\section*{Current fold caused by positive-charge feedback}

\paragraph{Statement.}
An oxide of thickness $d$ and permittivity $\varepsilon$ is held at a fixed voltage $V>0$, with the cathode at $x=0$ and the anode at $x=d$. The field is written as $F=d\phi/dx$, where $\phi$ is the potential, and $J>0$ is the electron current density injected at the cathode. Each injected electron creates $\gamma$ holes on average. The stored holes have sheet charge $Q$, a fixed centroid $\bar x<d$ and a mean residence time $\tau$, which represents slow transport at a fixed low temperature. Electron space charge is left out of the model. The premises are
\begin{equation}
\frac{dQ}{dt}=\gamma J-\frac{Q}{\tau},\qquad J=J_0\,e^{\Delta F/F_s},
\label{eq:model}
\end{equation}
where $\Delta F$ is the increase of the cathode field due to $Q$, $J_0>0$ is the current density at $Q=0$, and $F_s$ is a constant. With
\begin{equation}
g=\frac{\gamma\tau}{\varepsilon F_s}\left(1-\frac{\bar x}{d}\right),
\label{eq:g}
\end{equation}
a steady current obeys $J=J_0e^{gJ}$. For $0<gJ_0<1/e$ the stable solution is
\begin{equation}
J_{\rm st}=-\frac{W_0(-gJ_0)}{g},
\label{eq:result}
\end{equation}
where $W_0\ge-1$ is the principal real branch of the inverse of $we^w$. At the fold, $gJ_0=1/e$ and $J=1/g=eJ_0$. For $gJ_0>1/e$ no steady state exists.

\paragraph{Cathode field.}
For a hole charge density $\rho(x)$, Poisson's equation reads $dF/dx=-\rho/\varepsilon$. Integrating it twice at fixed $V$ gives
\begin{equation}
V=F(0)\,d-\frac1\varepsilon\int_0^d(d-x)\rho\,dx,
\qquad
\Delta F=\frac{Q}{\varepsilon}\left(1-\frac{\bar x}{d}\right).
\label{eq:field}
\end{equation}

\paragraph{Wrong attempt.}
This attempt is wrong: it uses the formula for permanently trapped holes. It sets the charge proportional to the fluence,
\begin{equation}
Q(t)=\gamma\int_0^t J(t')\,dt' \qquad\mbox{(wrong here)}.
\label{eq:wrong}
\end{equation}
With $\kappa=g/\tau$, the injection law then gives $dJ/dt=\kappa J^2$, hence
\begin{equation}
J_{\rm wrong}(t)=\frac{J_0}{1-\kappa J_0t},\qquad
t_\infty=\frac{1}{\kappa J_0}=\frac{\varepsilon F_s}{\gamma J_0(1-\bar x/d)}.
\label{eq:wronganswer}
\end{equation}
The wrong conclusion is that the current diverges at $t_\infty$ for every $J_0>0$, so that no steady state exists at any injection level.

\paragraph{Symptom.}
The time $t_\infty$ does not contain $\tau$. If holes left the oxide at the instant of their creation, $Q$ would vanish and $J$ would stay at $J_0$. The attempt predicts the same divergence even then.

\paragraph{Faulty line.}
Equation (\ref{eq:wrong}) drops the loss term $-Q/\tau$. For $Q(0)=0$, equation (\ref{eq:model}) gives instead
\begin{equation}
Q(t)=\gamma\int_0^t J(t')\,e^{-(t-t')/\tau}\,dt'.
\label{eq:memory}
\end{equation}
At constant $J$ this tends to $\gamma\tau J$: the steady charge follows the current, not the fluence.

\paragraph{Mended derivation.}
Let $u=\Delta F/F_s$ and $a=gJ_0$. Equations (\ref{eq:model}) and (\ref{eq:field}) combine to
\begin{equation}
\tau\frac{du}{dt}=f(u),\qquad f(u)=a e^u-u.
\label{eq:flow}
\end{equation}
A steady state has $u=ae^u=gJ$, which is $J=J_0e^{gJ}$. The function $f$ is strictly convex, with its minimum $1+\ln a$ at $u=-\ln a$.

If $a>1/e$, the minimum is positive and there is no steady state. If $a=1/e$, the single root is $u=1$, which gives $J=1/g=eJ_0$.

If $0<a<1/e$, then $f(0)=a>0$ and $f(1)=ea-1<0$. One root $u_-$ therefore lies between 0 and 1, and by convexity the one other root lies above 1. At a root, $f'(u)=u-1$, so $u_-$ is stable and the upper root is unstable. Rewriting the root condition as $(-u_-)e^{-u_-}=-a$, with $-u_->-1$, gives $u_-=-W_0(-a)$ and proves (\ref{eq:result}).

From $u(0)=0$, $u$ rises towards $u_-$ without crossing it. Hence $J(t)<J_{\rm st}$ at every finite time.

\paragraph{Size of the error.}
Take a model gate oxide with $d=$ 100 nm and $J_0=$ 5 mA/m$^2$. The assumed parameters are a relative permittivity of 3.9, $\bar x=$ 50 nm, $\gamma=$ 0.01, $\tau=$ 10 s and $F_s=$ 0.025 V/nm. They give $g=$ 57.9 m$^2$/A and $gJ_0=$ 0.290, below $1/e$. The mended steady current is 7.90 mA/m$^2$, or 1.58 times $J_0$. The fold lies at $J_0=$ 6.35 mA/m$^2$, where the current is 17.3 mA/m$^2$.

At which injection levels can the current be steady? The plot shows the $J_0$ that belongs to each steady current $J$, with $g$ fixed at 57.9 m$^2$/A. The horizontal line at $J_0=$ 5 mA/m$^2$ meets the curve twice, in the stable state to the left of the fold and the unstable one to its right; a line above the maximum would miss the curve, so no steady state is left there.

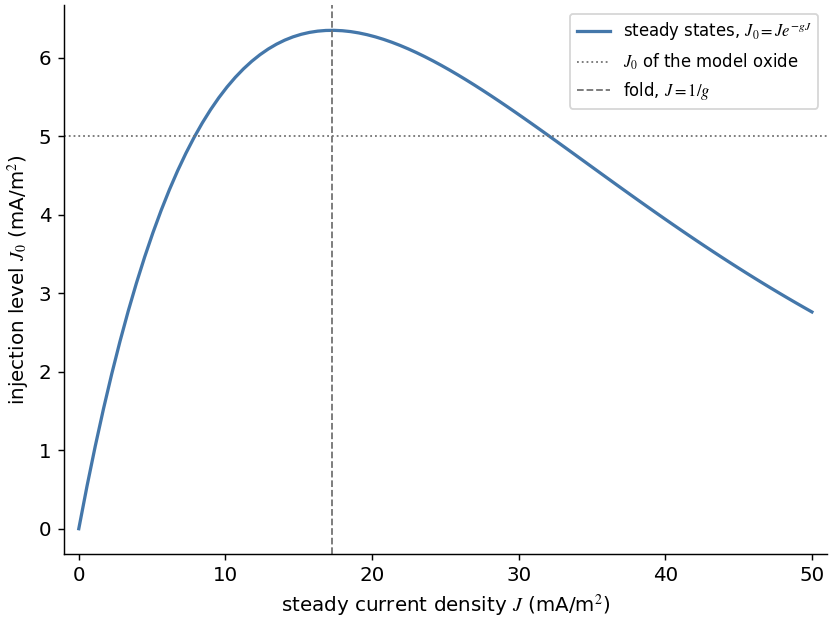

The wrong attempt predicts divergence after 34.5 s. At 30 s it gives 38.1 mA/m$^2$. Since the mended current is still below $J_{\rm st}$, the attempt overestimates it by a factor greater than 4.82. As $t$ approaches $t_\infty$ this factor grows without bound, while the mended current stays below $J_{\rm st}$.